# Mask error factors of two-beam and three-beam gratings

A grating of equal lines and spaces, printed to size in focus, has a mask error enhancement factor (MEEF) of 1 when the lens captures the zero order and one first order, and of 1/2 when it captures the zero order and both first orders. Neither value depends on the real background amplitude of the mask, provided that the zero order does not vanish. The derivation below shows where the factor of two comes from and why the background cancels.

## Premises and conventions

1. **Mask.** The grating has pitch $p$. Each period holds one bright space of width $w$ and amplitude 1, centred at $x=0$. The line between two spaces has the real amplitude $b$, with $-1<b<1$. A negative $b$ means a phase of $\pi$ relative to the space. All mask lengths are divided by the reduction ratio of the lens, so $w$ and $p$ are wafer-scale lengths.
2. **Thin mask.** The diffracted amplitudes are the Fourier coefficients of this two-level function, whatever the angle of illumination.
3. **Imaging.** The field is scalar, the lens has no aberrations and the wafer is in focus. The pupil passes an order with factor 1 or blocks it.
4. **Source.** Each source point is coherent in itself. Different source points add in intensity, with weights that sum to 1.
5. **Resist.** A printed edge lies where the intensity equals a fixed threshold $I_{\rm th}$. The threshold is set once, so that the nominal mask $w=p/2$ prints a space of width $p/2$. It stays fixed when $w$ changes.

With $\mathrm{CD}$ the printed width of the space, the quantity sought is

$$\mathrm{MEEF}=\left.\frac{d\,\mathrm{CD}}{dw}\right|_{w=p/2}.$$

The printed line has width $p-\mathrm{CD}$ and the mask line has width $p-w$. Both changes reverse sign together, so lines and spaces share one MEEF.

## Step 1: diffraction orders

Write the mask as a constant $b$ plus an excess $1-b$ inside the space. The constant contributes to the zero order alone, so

$$c_0=b+(1-b)\frac{w}{p},$$

$$c_n=\frac{1-b}{p}\int_{-w/2}^{w/2}\cos\frac{2\pi n x}{p}\,dx=(1-b)\,\frac{\sin(\pi n w/p)}{\pi n},\qquad n\neq0.$$

The mask is symmetric about $x=0$, hence $c_{-n}=c_n$. The derivatives with respect to the mask width are

$$\frac{dc_0}{dw}=\frac{1-b}{p},\qquad \frac{dc_n}{dw}=\frac{1-b}{p}\cos\frac{\pi n w}{p}.$$

At $w=p/2$ this gives

$$c_0=\frac{1+b}{2},\qquad c_1=\frac{1-b}{\pi},\qquad \frac{dc_1}{dw}=0.$$

The first order is at its maximum with respect to $w$. To first order, a width error therefore changes the zero order and leaves the first orders alone.

## Step 2: from intensity to MEEF

The images below are symmetric about $x=0$. The right-hand edge of the space is at $x_e=\mathrm{CD}/2$ and obeys

$$I(x_e(w);w)=I_{\rm th}.$$

Differentiate with respect to $w$ at fixed threshold:

$$\frac{\partial I}{\partial x}\frac{dx_e}{dw}+\frac{\partial I}{\partial w}=0.$$

If $\partial I/\partial x\neq0$ at the edge, the implicit function theorem gives a smooth $x_e(w)$ and

$$\mathrm{MEEF}=2\frac{dx_e}{dw}=-2\,\frac{\partial I/\partial w}{\partial I/\partial x}\quad\text{at } x=\frac p4,\ w=\frac p2.$$

At this edge $\cos(2\pi x/p)=0$ and $\sin(2\pi x/p)=1$.

## Step 3: three beams

For a source point whose zero order and both first orders pass, the field is, up to a phase factor of modulus 1,

$$E_3=c_0+2c_1\cos\frac{2\pi x}{p},\qquad I_3=E_3^2.$$

At the nominal edge $E_3=c_0$, so the threshold is $I_{\rm th}=c_0^2$. The two derivatives are

$$\frac{\partial I_3}{\partial w}=2c_0\frac{dc_0}{dw}=\frac{2c_0(1-b)}{p},$$

$$\frac{\partial I_3}{\partial x}=2c_0\left(-\frac{4\pi c_1}{p}\right)=-\frac{8\pi c_0c_1}{p}.$$

For $c_0\neq0$ the factor $c_0$ cancels in the ratio:

$$\mathrm{MEEF}_3=\frac{1-b}{2\pi c_1}=\frac12.$$

The last step uses $\pi c_1=1-b$, which removes the background as well.

**Clean lines.** The contour $I_3=c_0^2$ also contains points with $E_3=-c_0$. The field is lowest at the line centre, where it equals $c_0-2c_1$. The line is dark throughout if $c_0-2c_1>-c_0$, that is $c_0>c_1$, or

$$b>\frac{2-\pi}{2+\pi}.$$

The right-hand side is −0.222. For a lower $b$ a bright band appears inside the line. The edge at $p/4$ keeps its MEEF of 1/2, but the pattern is no longer a simple line and space.

## Step 4: two beams

Let the zero order and the order $+1$ pass. Up to a phase factor of modulus 1,

$$E_2=c_0+c_1e^{2\pi i x/p},$$

$$I_2=|E_2|^2=c_0^2+c_1^2+2c_0c_1\cos\frac{2\pi x}{p}.$$

If the order $-1$ passes instead, the exponent changes sign and $I_2$ stays the same. The two poles of a symmetric dipole thus give identical images in focus, and their weighted sum is again $I_2$.

The nominal threshold is $I_{\rm th}=c_0^2+c_1^2$. Since $dc_1/dw=0$,

$$\frac{\partial I_2}{\partial w}=2c_0\frac{dc_0}{dw}+2c_1\frac{dc_1}{dw}=\frac{2c_0(1-b)}{p},$$

$$\frac{\partial I_2}{\partial x}=-\frac{4\pi c_0c_1}{p}.$$

Therefore, for $c_0\neq0$,

$$\mathrm{MEEF}_2=\frac{1-b}{\pi c_1}=1.$$

## Reading the result

A mask error raises the edge intensity by the same amount in both cases. The intensity slope at the edge is twice as large with three beams, because two first orders interfere with the zero order instead of one. The edge then moves half as far.

**Mixed sources.** Let a fraction $f$ of the source weight give three beams and the rest two beams. The image is $fI_3+(1-f)I_2$. Its derivative with respect to $w$ is unchanged, and its slope is $1+f$ times the two-beam slope. Hence

$$\mathrm{MEEF}=\frac{1}{1+f}.$$

**Vanishing zero order.** As $b\to-1$, the nominal $c_0$ goes to zero. At $c_0=0$ the two-beam intensity is the constant $c_1^2$ and has no edge. The three-beam intensity is $4c_1^2\cos^2(2\pi x/p)$, which has a minimum at $x=p/4$ and no threshold crossing there. The condition $c_0\neq0$ is what makes the MEEF defined.

**Second orders must be blocked.** At $w=p/2$ the second orders vanish, which makes them easy to overlook. Their derivative does not vanish: $dc_2/dw=-(1-b)/p$. If a lens passes the orders $-2$ to $+2$ from an on-axis source point, the field gains the term $2c_2\cos(4\pi x/p)$. At the edge this cosine is $-1$, so

$$\frac{\partial E}{\partial w}=\frac{1-b}{p}+\frac{2(1-b)}{p}=\frac{3(1-b)}{p}.$$

The slope keeps its three-beam value because $c_2=0$. The MEEF becomes 3/2 instead of 1/2. Count the orders that the pupil passes, not the orders that are visible in the nominal spectrum.

## Illustration: 36 nm pitch in EUV

Take a wavelength of 13.5 nm, a pitch of 36 nm and a lens with numerical aperture 0.33. The line amplitude is an assumed model value, $b=$ −0.15. The mask space is off by $\delta=\pm$0.5 nm at wafer scale.

**Which orders pass?** In the pupil, neighbouring orders are $\lambda/p=$ 0.375 apart in the sine of the angle. This exceeds the numerical aperture, so no source point can send the zero order and both first orders through this lens.

Place the poles of a dipole at sines $\pm\lambda/(2p)=\pm$0.188, which is a fraction 0.568 of the aperture. The zero order and one first order then sit symmetrically in the pupil. The next orders on either side lie at $\pm3\lambda/(2p)=\pm$0.562, outside the pupil. This is the two-beam case, with $\mathrm{MEEF}=1$.

For comparison, light the same mask with an on-axis source point and use a model lens with an open pupil of numerical aperture 0.55. The first orders at $\pm$0.375 pass and the second orders at $\pm$0.750 do not. This is the three-beam case, with $\mathrm{MEEF}=1/2$.

**Check with finite errors.** The threshold equation can be solved without linearising. With $w=p/2+\delta$ and $c_0(w)$, $c_1(w)$ from Step 1, the two-beam width follows from

$$\cos\frac{\pi\,\mathrm{CD}}{p}=\frac{I_{\rm th}-c_0(w)^2-c_1(w)^2}{2c_0(w)c_1(w)}.$$

For three beams, the branch $E_3=+\sqrt{I_{\rm th}}$ gives

$$\cos\frac{\pi\,\mathrm{CD}}{p}=-\frac{\pi\delta}{2p\cos(\pi\delta/p)},$$

from which $b$ has dropped out even at finite $\delta$. The assumed $b$ satisfies the clean-line condition of Step 3. In units of the intensity of a large clear area, the thresholds are 0.315 for two beams and 0.181 for three.

| Quantity | Two beams (dipole) | Three beams (on axis) |
|---|---|---|
| MEEF from the derivation | 1 | 1/2 |
| Linear CD change for $+\delta$ (nm) | 0.500 | 0.250 |
| Solved CD change for $+\delta$ (nm) | 0.482 | 0.250 |
| Solved CD change for $-\delta$ (nm) | −0.520 | −0.250 |
| Difference of the two solved widths over $2\delta$ | 1.003 | 0.5005 |

In the two-beam column the space responds less to a widening error than to a narrowing error of the same size. The difference comes from terms beyond first order in $\delta$. Taking the difference of the two widths removes the even terms, and the quotients in the last row agree with 1 and 1/2 to within 1 %.

The two-beam curve touches the line of slope 1 at $\delta=0$ and bends below it on both sides, while the three-beam curve stays close to the line of slope 1/2. Plotted is the change of the printed space width, solved from the threshold equation, against the signed mask error $\delta$. The pitch of 36 nm, the line amplitude $b=$ −0.15 and the two nominal thresholds are held fixed.

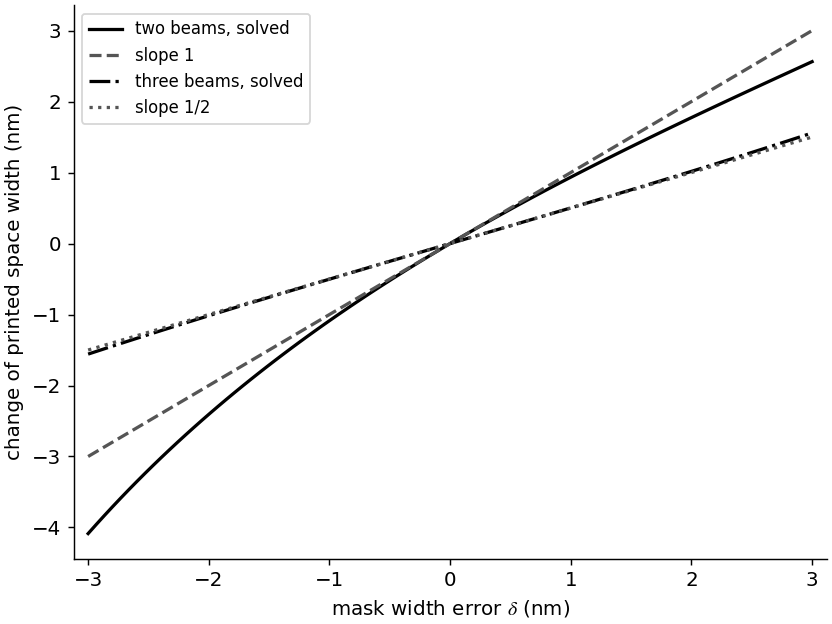

For this model grating, the dipole passes a small mask width error to the wafer at full size, whatever real line amplitude between $-1$ and 1 is chosen.